# Conductance windows in a thin-film transistor

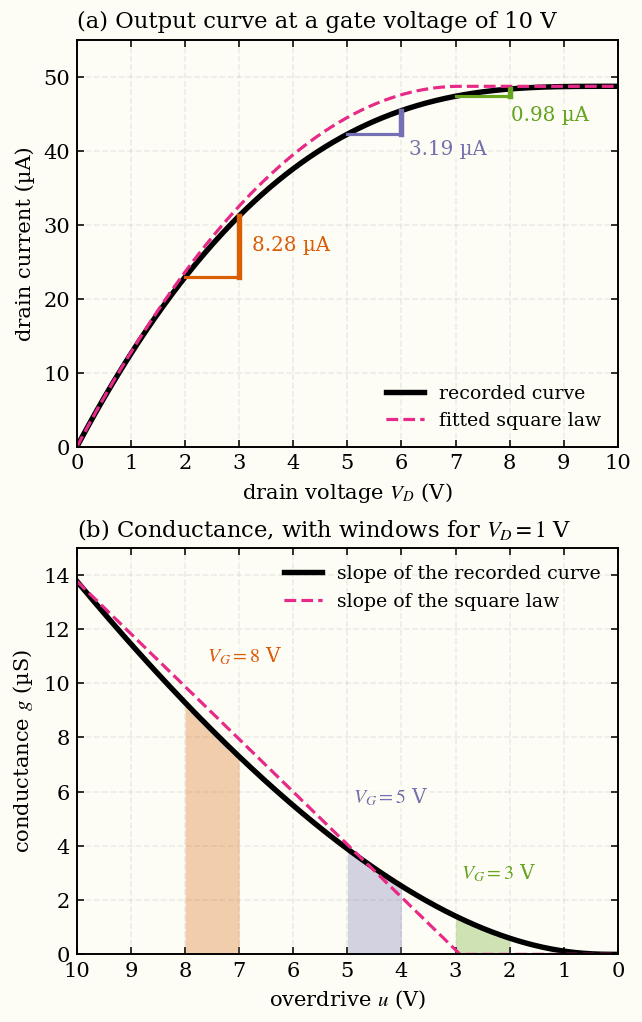

The drain current of a long-channel transistor can be read as an area under a conductance curve. The example is a computed oxide thin-film test device with ideal contacts and constant temperature.

## From slope to area

At each point of the channel, the overdrive $u=V_G-V$ is the gate voltage minus the local channel voltage, with no threshold subtracted. It runs from $V_G$ at the source to $V_G-V_D$ at the drain. If $u$ alone fixes the local conductance, the steady current is

$$I(V_G,V_D)=\int_{V_G-V_D}^{V_G} g(u)\,du,$$

where $g$ is the sheet conductance times channel width over length.

In panel (a) the gate stays at 10 V, so raising $V_D$ extends this range only at its lower end. The slope of the black curve at $V_D$ is therefore $g(10\ \text{V}-V_D)$, plotted directly below it in panel (b).

Each shaded window in (b) is the current at another gate voltage, with $V_D=1$ V. Its area equals the vertical step of the same colour in (a).

The rule also covers gate voltages that are not marked. For $V_G=6$ V and $V_D=1$ V, the window runs from $u=6$ to 5 V. Its edges are about 5.5 and 3.9 µS high, so its area is roughly $\tfrac12(5.5+3.9)\times1\approx4.7$ µA. The rise of the black curve in (a) between 4 and 5 V gives the same current within reading accuracy.

## What the curvature adds

The slope of $g(u)$ is proportional to the field-effect mobility. The square law assumes a constant mobility, hence the straight dashed line in (b). The black curve steepens towards high overdrive: mobility grows as the channel fills.

Both laws share the initial slope and the final current in (a), so the total areas under their curves in (b) are equal. The areas are distributed differently, however. Follow the dashed line to where it meets the axis: the square law leaves the green window almost empty, although the device conducts there.